LOCAL-FRAME NDDO INTEGRALS, THEIR ROTATION AND THE INVARIANCE CONDITION

CONVENTIONS AND STATEMENT

What is being counted. Neglect of diatomic differential overlap (NDDO) keeps a two-electron integral when the two orbitals of electron 1 share an atom and the two orbitals of electron 2 share an atom. For different atoms A and B the retained integrals are

(μν|κλ) = ∬ μ(r₁)ν(r₁) κ(r₂)λ(r₂) / |Rn + r₂ − r₁| d³r₁ d³r₂.   (1)

Here R is the distance between the nuclei, n is the unit vector from A to B, and the vectors r₁ and r₂ are measured from A and from B. The left pair belongs to A and the right pair to B. The factor e²/(4πε₀) is set to 1 in the formulas and restored in the numbers.

Which orbitals. An sp atom carries the real orbitals s = f_s(r)/√(4π) and pᵢ = √3 f_p(r) rᵢ/(r√(4π)), with one radial function for all three p orbitals. An s atom carries the first of these alone. The radial functions may differ between A and B. Since μν = νμ, four orbitals give 10 products, and an sp–sp pair has 10 × 10 integrals.

Which frames. The local frame has the orthonormal axes u, w, n, and the p orbitals along them are named x, y, z. Thus z is the σ orbital and x, y are the π orbitals. The same three directions serve on both atoms: the positive lobe of z on A points at B, and that of z on B points away from A. Reversing z on B would change the sign of each integral with a single z in its right-hand pair.

The molecular frame has fixed axes X, Y, Z, which also name its p orbitals. The subscripts i, j, k, m run over these axes, and i outside a subscript is the imaginary unit. The components nᵢ are the direction cosines of the bond, and l = n_X. The positions of the nuclei fix n but leave u and w free to turn about it.

What is to be shown. Axial symmetry leaves 22 distinct local integrals for an sp–sp pair, 4 for an sp–s pair and 1 for an s–s pair. The 22 obey the invariance condition

(xy|xy) = ½[(xx|xx) − (xx|yy)],   (2)

so that 21 of them are independent. The molecular-frame integrals follow from the local ones and the direction cosines, for example

(XX|ss) = l² (zz|ss) + (1 − l²)(xx|ss).   (3)

ROUTE 1: REFLECTIONS AND ROTATIONS IN REAL SPACE

The one tool. A rotation or reflection that leaves both nuclei in place preserves the distance between the electrons and both volume elements. Substituting it in both variables of (1) shows that an integral keeps its value when all four orbitals are replaced by their images.

Where the zeros come from. Use the two mirrors x → −x and y → −y, and sort the products by their signs under them:

(+, +): ss, sz, zz, xx, yy
(−, +): sx, zx
(+, −): sy, zy
(−, −): xy

An integral between products of different classes equals its own negative under one of the mirrors, so it vanishes. There remain 25 + 4 + 4 + 1 = 34 integrals.

Where the number 22 comes from. The diagonal mirror exchanges x and y. In the first class it leaves alone the 9 integrals among ss, sz and zz, and it joins the other 16 into 8 equal pairs. It maps the third class onto the second and leaves (xy|xy) alone. The count is 9 + 8 + 4 + 1 = 22, with these representatives:

(ss|ss), (ss|sz), (ss|zz), (sz|ss), (sz|sz), (sz|zz), (zz|ss), (zz|sz), (zz|zz);
(ss|xx), (sz|xx), (zz|xx), (xx|ss), (xx|sz), (xx|zz), (xx|xx), (xx|yy);
(sx|sx), (sx|zx), (zx|sx), (zx|zx);
(xy|xy).

If B is an s atom, its one product ss lies in the first class, and the list shrinks to (ss|ss), (sz|ss), (zz|ss) and (xx|ss). If both are s atoms, (ss|ss) is left.

What the mirrors have not used. These mirrors generate the symmetry group of a square, C₄ᵥ, whose rotations are multiples of π/2. Axial symmetry also contains the rotation by any angle φ, which gives x′ = x cos φ + y sin φ and y′ = −x sin φ + y cos φ. Multiplying out,

x′y′ = xy cos 2φ − ½(xx − yy) sin 2φ.   (4)

Put (4) on both sides of an integral. The cross terms vanish because xy and xx − yy lie in different classes. The diagonal mirror gives (xx − yy|xx − yy) = 2[(xx|xx) − (xx|yy)]. Hence

(x′y′|x′y′) = (xy|xy) + Δ sin² 2φ,
Δ = ½[(xx|xx) − (xx|yy)] − (xy|xy).   (5)

The left side must equal (xy|xy) for every φ, so Δ = 0, which is (2). At φ = −π/4, equation (4) shows the reason directly: xy and ½(xx − yy) are the same charge distribution, turned about the bond.

How an orbital is rotated. Because the three p orbitals share a radial function, they combine like the components of a vector:

pᵢ = uᵢ x + wᵢ y + nᵢ z.   (6)

The completeness of the three local axes gives the projector onto the plane normal to the bond,

Pᵢⱼ = uᵢuⱼ + wᵢwⱼ = δᵢⱼ − nᵢnⱼ.   (7)

The products needed are

s pᵢ = nᵢ sz + uᵢ sx + wᵢ sy,
pᵢpⱼ = nᵢnⱼ zz + uᵢuⱼ xx + wᵢwⱼ yy + (uᵢwⱼ + wᵢuⱼ) xy + (nᵢuⱼ + uᵢnⱼ) zx + (nᵢwⱼ + wᵢnⱼ) zy.   (8)

Why u and w drop out of (3). Pair the second line of (8) with ss. The terms zz, xx and yy survive, and (xx|ss) = (yy|ss) lets uᵢuⱼ and wᵢwⱼ add up to Pᵢⱼ. The same pairing of each x term with its y partner gives all integrals with up to three p orbitals:

(s pᵢ|ss) = nᵢ (sz|ss),
(pᵢpⱼ|ss) = nᵢnⱼ (zz|ss) + Pᵢⱼ (xx|ss),
(s pᵢ|s pₖ) = nᵢnₖ (sz|sz) + Pᵢₖ (sx|sx),
(pᵢpⱼ|s pₖ) = nᵢnⱼnₖ (zz|sz) + Pᵢⱼnₖ (xx|sz) + (nᵢPⱼₖ + nⱼPᵢₖ)(zx|sx).   (9)

Exchanging the left and right pairs in every integral of a line gives the remaining cases. The second line with i = j = X is (3), since P_XX = 1 − l². Condition (2) has not been used in (9).

Why four p orbitals are different. Keep Δ as a free quantity for this step. The part of (pᵢpⱼ|pₖpₘ) that contains no z is

Qᵢⱼₖₘ (xx|xx) + (uᵢuⱼwₖwₘ + wᵢwⱼuₖuₘ)(xx|yy) + (uᵢwⱼ + wᵢuⱼ)(uₖwₘ + wₖuₘ)(xy|xy),

with Qᵢⱼₖₘ = uᵢuⱼuₖuₘ + wᵢwⱼwₖwₘ. By (7), the coefficient of (xx|yy) is PᵢⱼPₖₘ − Qᵢⱼₖₘ, and that of (xy|xy) is PᵢₖPⱼₘ + PᵢₘPⱼₖ − 2Qᵢⱼₖₘ. The total coefficient of Q is therefore (xx|xx) − (xx|yy) − 2(xy|xy) = 2Δ. The terms with z pair up as before, and

(pᵢpⱼ|pₖpₘ) = nᵢnⱼnₖnₘ (zz|zz) + nᵢnⱼPₖₘ (zz|xx) + Pᵢⱼnₖnₘ (xx|zz)
 + (nᵢnₖPⱼₘ + nᵢnₘPⱼₖ + nⱼnₖPᵢₘ + nⱼnₘPᵢₖ)(zx|zx)
 + PᵢⱼPₖₘ (xx|yy) + (PᵢₖPⱼₘ + PᵢₘPⱼₖ)(xy|xy) + 2Δ Qᵢⱼₖₘ.   (10)

Why one condition is enough. With Δ = 0, the right sides of (9) and (10) contain n and P but neither u nor w. Any values of the other 21 integrals then give a set that is unchanged by every rotation about the bond and every mirror containing it. Condition (2) is thus sufficient as well as necessary, and axial symmetry imposes no further relation.

What a violation does. Let φ now be the angle between u and the projection of the X axis onto the plane normal to the bond. Then u_X² = (1 − l²) cos² φ and w_X² = (1 − l²) sin² φ, so Q_XXXX = (1 − l²)²(1 − ½ sin² 2φ). Equation (10) becomes

(XX|XX) = l⁴ (zz|zz) + l²(1 − l²)[(zz|xx) + (xx|zz) + 4(zx|zx)] + (1 − l²)²[(xx|xx) − Δ sin² 2φ].   (11)

If Δ ≠ 0 and l² < 1, this integral depends on an angle that the positions of the nuclei do not determine.

Two like atoms. If A and B have the same radial functions, the mirror that bisects the bond is a further symmetry. It exchanges the atoms, preserves s, x and y, and reverses z. With N the number of z orbitals in the integral,

(μν|κλ) = (−1)ᴺ (κλ|μν).   (12)

This joins 14 entries of the list into 7 pairs. There remain 15 distinct integrals, of which 14 are independent.

ROUTE 2: FOURIER TRANSFORMS OF THE CHARGE DISTRIBUTIONS

The starting point. This route evaluates (1) without rotating or reflecting an orbital. For a product ρ define ρ̃ = ∫ ρ(r) exp(−iq t·r) d³r, where q is the wave number and t is the unit vector along the wave vector. Assume that each product is integrable and square-integrable. The Coulomb kernel has the transform 4π/q², whose factor 1/q² cancels the q² of the volume element. The convolution theorem then gives

(ρ_A|ρ_B) = ⟦⟨ρ̃_A ρ̃_B*⟩⟧,   (13)

where the star denotes the complex conjugate, ξ = qR, and the two brackets mean

⟨f⟩ = (1/4π) ∫ f exp(iξ t·n) dΩ,   ⟦f⟧ = (2/π) ∫₀^∞ f dq.

The first integral runs over the directions of t. The direction of the bond enters through its exponential and nowhere else.

Four form factors per atom. By the plane-wave expansion, a spherical harmonic of order L in ρ becomes the same harmonic of t, multiplied by 4π(−i)ᴸ and by a radial integral with the spherical Bessel function j_L(qr). The product ss has L = 0, and s pᵢ has L = 1. In pᵢpⱼ, write 3rᵢrⱼ/r² as δᵢⱼ, with L = 0, plus 3rᵢrⱼ/r² − δᵢⱼ, with L = 2. The transforms are

ss → F,   s pᵢ → −iG tᵢ,   pᵢpⱼ → U δᵢⱼ − V tᵢtⱼ,   (14)

with the real functions of q

F = ∫ f_s² j₀ r² dr,   G = √3 ∫ f_s f_p j₁ r² dr,
U = ∫ f_p² (j₀ + j₂) r² dr,   V = 3 ∫ f_p² j₂ r² dr.

These forms hold in any Cartesian frame.

Sorting by azimuth. In the local frame put t = (sin θ cos ψ, sin θ sin ψ, cos θ), and define ρ₊ = ½(xx + yy) and ρ₋ = ½(xx − yy). Each of the ten transforms is then a single harmonic cos Mψ or sin Mψ:

M = 0: ss → F,   sz → −iG cos θ,   zz → U − V cos² θ,   ρ₊ → U − ½V sin² θ
M = 1: sx → −iG sin θ cos ψ,   zx → −V sin θ cos θ cos ψ
M = 1: sy → −iG sin θ sin ψ,   zy → −V sin θ cos θ sin ψ
M = 2: ρ₋ → −½V sin² θ cos 2ψ,   xy → −½V sin² θ sin 2ψ

The count as an orthogonality statement. The exponential in (13) is exp(iξ cos θ), which does not contain ψ. The integral over ψ therefore removes every pairing of different M and every pairing of a cosine with a sine. For M = 1 and M = 2, both cos² Mψ and sin² Mψ integrate to π, so the cosine and sine blocks are equal. What remains is a 4 × 4 block, a 2 × 2 block and a single number: 16 + 4 + 1 = 21 quantities. An s atom on B supplies one function, with M = 0, and so selects one column of the first block, which has 4 entries. Two s atoms select 1 entry.

The invariance condition as an equality of two blocks. For M = 2 the equality of the cosine and sine blocks reads (ρ₋|ρ₋) = (xy|xy). Since xx = ρ₊ + ρ₋ and yy = ρ₊ − ρ₋, and since ρ₊ does not couple to ρ₋,

(xx|xx) = (ρ₊|ρ₊) + (ρ₋|ρ₋),   (xx|yy) = (ρ₊|ρ₊) − (ρ₋|ρ₋).

Half the difference of these two equations is (2).

Why 21 quantities fill 22 places. In 15 entries of the M = 0 block, ρ₊ is absent or can be replaced by xx, because its partner has no M = 2 part. The M = 1 block gives 4 entries. The last two quantities, (ρ₊|ρ₊) and (ρ₋|ρ₋), appear as the three integrals (xx|xx), (xx|yy) and (xy|xy). The total is 15 + 4 + 3 = 22.

Exchanging the pairs. Moving each product to the other atom, together with its radial functions, conjugates ρ̃_A ρ̃_B*. The substitution θ → π − θ conjugates the exponential and supplies a factor −1 for each z orbital. The integral is real, so the exchange multiplies it by (−1)ᴺ. For like atoms this is (12), and the three blocks keep 10 + 3 + 1 = 14 independent entries.

The molecular frame without transverse axes. The plain average is ⟨1⟩ = j₀(ξ). Each factor tᵢ inside the average is produced by applying −i ∂/∂ξᵢ, where ξᵢ = ξnᵢ. Define g_L = j_L(ξ)/ξᴸ. The recurrence of the spherical Bessel functions gives ∂g_L/∂ξᵢ = −ξᵢ g_(L+1). Differentiating up to four times and replacing each δᵢⱼ by Pᵢⱼ + nᵢnⱼ, with P defined as δᵢⱼ − nᵢnⱼ, gives

⟨tᵢ⟩ = iξg₁ nᵢ,
⟨tᵢtⱼ⟩ = g₁ Pᵢⱼ + (g₁ − ξ²g₂) nᵢnⱼ,
⟨tᵢtⱼtₖ⟩ = iξg₂ (nᵢPⱼₖ + nⱼPᵢₖ + nₖPᵢⱼ) + iξ(3g₂ − ξ²g₃) nᵢnⱼnₖ,
⟨tᵢtⱼtₖtₘ⟩ = g₂ (PᵢⱼPₖₘ + PᵢₖPⱼₘ + PᵢₘPⱼₖ) + (g₂ − ξ²g₃) Tᵢⱼₖₘ + (3g₂ − 6ξ²g₃ + ξ⁴g₄) nᵢnⱼnₖnₘ.   (15)

Here T is the sum of the six terms of the type nᵢnⱼPₖₘ, one for each choice of the two indices carried by n.

Reading off the example. Equations (13) to (15) give

(pᵢpⱼ|ss) = Pᵢⱼ ⟦F_B(U_A g₀ − V_A g₁)⟧ + nᵢnⱼ ⟦F_B(U_A g₀ − V_A(g₁ − ξ²g₂))⟧.   (16)

Neither coefficient depends on the frame. Taking both indices along u identifies the first as (xx|ss), and taking both along n identifies the second as (zz|ss). Taking both along X gives (3).

Reading off the rest. The same substitution reproduces each tensor of (9) and (10) except Q, with the coefficients

(ss|ss) = ⟦F_A F_B g₀⟧,
(sz|ss) = ⟦G_A F_B ξg₁⟧,
(sz|sz) = ⟦G_A G_B (g₁ − ξ²g₂)⟧,
(sx|sx) = ⟦G_A G_B g₁⟧,
(zz|sz) = ⟦G_B ξ(V_A(3g₂ − ξ²g₃) − U_A g₁)⟧,
(xx|sz) = ⟦G_B ξ(V_A g₂ − U_A g₁)⟧,
(zx|sx) = ⟦V_A G_B ξg₂⟧,
(zz|zz) = ⟦U_A U_B g₀ − (U_A V_B + V_A U_B)(g₁ − ξ²g₂) + V_A V_B (3g₂ − 6ξ²g₃ + ξ⁴g₄)⟧,
(zz|xx) = ⟦U_A U_B g₀ − U_A V_B g₁ − V_A U_B (g₁ − ξ²g₂) + V_A V_B (g₂ − ξ²g₃)⟧,
(zx|zx) = ⟦V_A V_B (g₂ − ξ²g₃)⟧,
(xx|yy) = ⟦U_A U_B g₀ − (U_A V_B + V_A U_B) g₁ + V_A V_B g₂⟧,
(xy|xy) = ⟦V_A V_B g₂⟧.   (17)

The integrals with exchanged pairs follow by exchanging the labels A and B and multiplying by (−1)ᴺ. No term in Q can arise, because u and w appear nowhere in (15). Taking all four indices along u gives (xx|xx) = (xx|yy) + 2(xy|xy), which is (2) once more.

A NEAREST-NEIGHBOUR Si–Si PAIR

The model. Take two like atoms at an assumed distance R = 2.35 Å, as a model of a bond in diamond-structure silicon. Give each the normalised Gaussian orbitals s ∝ exp(−r²/4b²) and pᵢ = (rᵢ/b)s, with an assumed width b = 0.7 Å. All energies below belong to this model.

Its form factors. Differentiating the Gaussian shows that s pᵢ = −b ∂(ss)/∂rᵢ and pᵢpⱼ = (δᵢⱼ + b² ∂²/∂rᵢ∂rⱼ)(ss). Comparison with (14) gives F = U = exp(−b²q²/2), G = bqF and V = b²q²F. Equations (16), (17) and (2) then give the 15 distinct integrals, in eV:

(ss|ss) = 6.0196
(sz|ss) = 1.5865
(zz|ss) = 6.6181
(xx|ss) = 5.5471
(sz|sz) = -0.5984
(sx|sx) = 0.4726
(zz|sz) = -1.6426
(xx|sz) = -1.2675
(zx|sx) = 0.3190
(zz|zz) = 6.8265
(zz|xx) = 5.9387
(zx|zx) = -0.2068
(xx|xx) = 5.3596
(xx|yy) = 5.1695
(xy|xy) = 0.0950

The other seven follow from (12); for instance (ss|sz) = −(sz|ss).

A check that does not use (2). The first line of (17) integrates to W = erf(R/2b)/R. Let ∂ᵢ differentiate with respect to the components of the vector Rn. By the derivative forms of the products, any integral is obtained from W by applying −b∂ᵢ for s pᵢ on A, +b∂ᵢ for s pᵢ on B, and δᵢⱼ + b²∂ᵢ∂ⱼ for pᵢpⱼ on either atom. This gives ½[(xx|xx) − (xx|yy)] = 95.03 meV and, separately, (xy|xy) = 95.03 meV.

Into the cubic axes. With X, Y, Z along the cube edges, the four bonds of an atom point along (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). For the first bond every product nᵢnⱼ is 1/3, so P has diagonal elements 2/3 and off-diagonal elements −1/3. Equations (9) and (11) give

(XX|ss) = [(zz|ss) + 2(xx|ss)]/3 = 5.9041 eV,
(XY|ss) = [(zz|ss) − (xx|ss)]/3 = 0.3570 eV,
(XX|XX) = [(zz|zz) + 4(zz|xx) + 8(zx|zx) + 4(xx|xx)]/9 = 5.5962 eV.

Differentiating W directly along the cubic axes gives the same three values. Summed over the four bonds, nᵢ gives zero and nᵢnⱼ gives (4/3)δᵢⱼ. By (9), equal s charges on the four neighbours therefore shift the three p levels equally and couple them neither to each other nor to s.

A table that breaks the condition. Now represent the transverse products by point charges, in a model of MNDO type. For xx put 1/2 on the nucleus and 1/4 at each of the points ±2b u, and for yy do the same along w. For xy put charges of magnitude 1/4 at the four corners ±b u ± b w, positive where the two signs agree. These sets have the same charges, dipole moments and traceless quadrupole moments as the Gaussian products. Let two unit charges on different atoms, offset by d across the bond, interact through γ(d) = 1/√(R² + c² + d²), with an assumed softening length c = 1.2 Å.

Each corner of the square on A meets one like charge at offset 0, two unlike charges at 2b and one like charge at 2√2 b. The set for ½(xx − yy) has +1/8 at ±2b u and −1/8 at ±2b w, and its corresponding offsets are 0, 2√2 b and 4b. Hence

(xy|xy) = [γ(0) − 2γ(2b) + γ(2√2 b)]/4 = 45.2 meV,
½[(xx|xx) − (xx|yy)] = [γ(0) − 2γ(2√2 b) + γ(4b)]/16 = 29.4 meV.   (18)

Their difference is Δ = -15.9 meV. In powers of b/S, with S² = R² + c², both expressions begin with 3b⁴/S⁵. The next terms are −30b⁶/S⁷ and −60b⁶/S⁷, so Δ begins with −30b⁶/S⁷. Matching the quadrupole moments thus secures (2) at leading order and fails to secure it at the next.

The two sides of (2) fall on a single curve for the Gaussian orbitals, but on two separate curves for the point charges of (18). They are plotted against $R$ on a logarithmic energy scale, with $b$ = 0.7 Å and $c$ = 1.2 Å held fixed. The point-charge curves approach each other at large $R$, where their common leading term dominates, but at the Si–Si distance the lower one is only 0.65 times the upper.

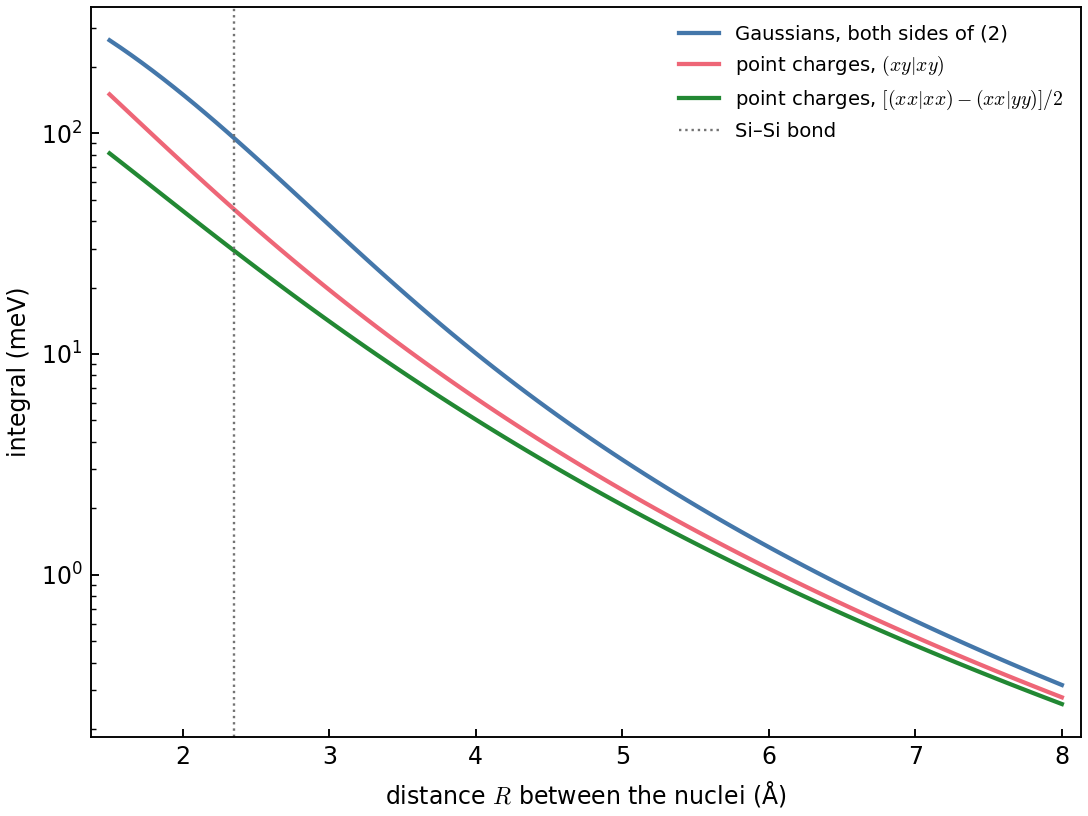

What this does to the bond. With the point-charge entries in the table, (11) makes (XX|XX) vary over a range 4|Δ|/9 = 7.0 meV as u turns about the bond. The projections of X, Y and Z normal to the bond lie 2π/3 apart. Choosing u along the projection of X makes sin² 2φ equal to 0 for X and to 3/4 for Y, so that

(XX|XX) − (YY|YY) = Δ/3 = -5.3 meV.

The threefold axis along the bond requires this difference to vanish. Replacing the first value in (18) by the second sets Δ = 0 and removes both the variation and the difference.

WHAT EACH ROUTE ASSUMES

Common to both. The orbitals are real, each product belongs to one atom, the integral is linear in each product, and the interaction depends on the distance between the electrons alone. Since (6) mixes orbitals of the same atom, a rotation turns retained integrals into combinations of retained integrals, and the NDDO selection is the same in every frame. The reduction from 21 to 14 independent integrals needs equal radial functions on the two atoms in addition.

Route 1. The count and condition (2) need s and z to be unchanged by the axial operations, x and y to transform like the transverse coordinates, and the products to transform as products of these orbitals, as in (4). The form 1/r of the interaction and the shapes of the radial functions are not used, so the route yields relations and no values. The step to the molecular frame adds the vector law (6). Equations (9) to (11) use that law and the pattern of 22 entries, and so they apply to any table with this pattern, including one with Δ ≠ 0.

Route 2. The products must be charge distributions whose Fourier transforms exist and have the form (14), with a single function V for all p–p products of an atom. In return the route gives each integral as a one-dimensional quadrature, and (2) holds identically. Another interaction with an isotropic transform ṽ(q) inserts the weight q²ṽ(q)/(4π) into ⟦f⟧. Provided the integrals converge, this changes none of the angular steps, so the count, (2) and (3) stand.

Which premise the point charges violate. They keep the three mirrors and an interaction that depends on distance. They violate (4) in Route 1: turned by −π/4, the square has charges of magnitude 1/4 at radius √2 b, whereas the set for ½(xx − yy) has charges of magnitude 1/8 at radius 2b. They violate (14) in Route 2: with η = bq sin θ, the two sets have the transforms

−sin(η cos ψ) sin(η sin ψ) = −½η²(1 − η²/6) sin 2ψ + O(η⁶),
−½[sin²(η cos ψ) − sin²(η sin ψ)] = −½η²(1 − η²/3) cos 2ψ + O(η⁶).

The sine and cosine partners of M = 2 no longer share one amplitude. For such a table, (2) has to be imposed as a separate constraint, and by (10) that one constraint makes every molecular-frame integral independent of the choice of u and w.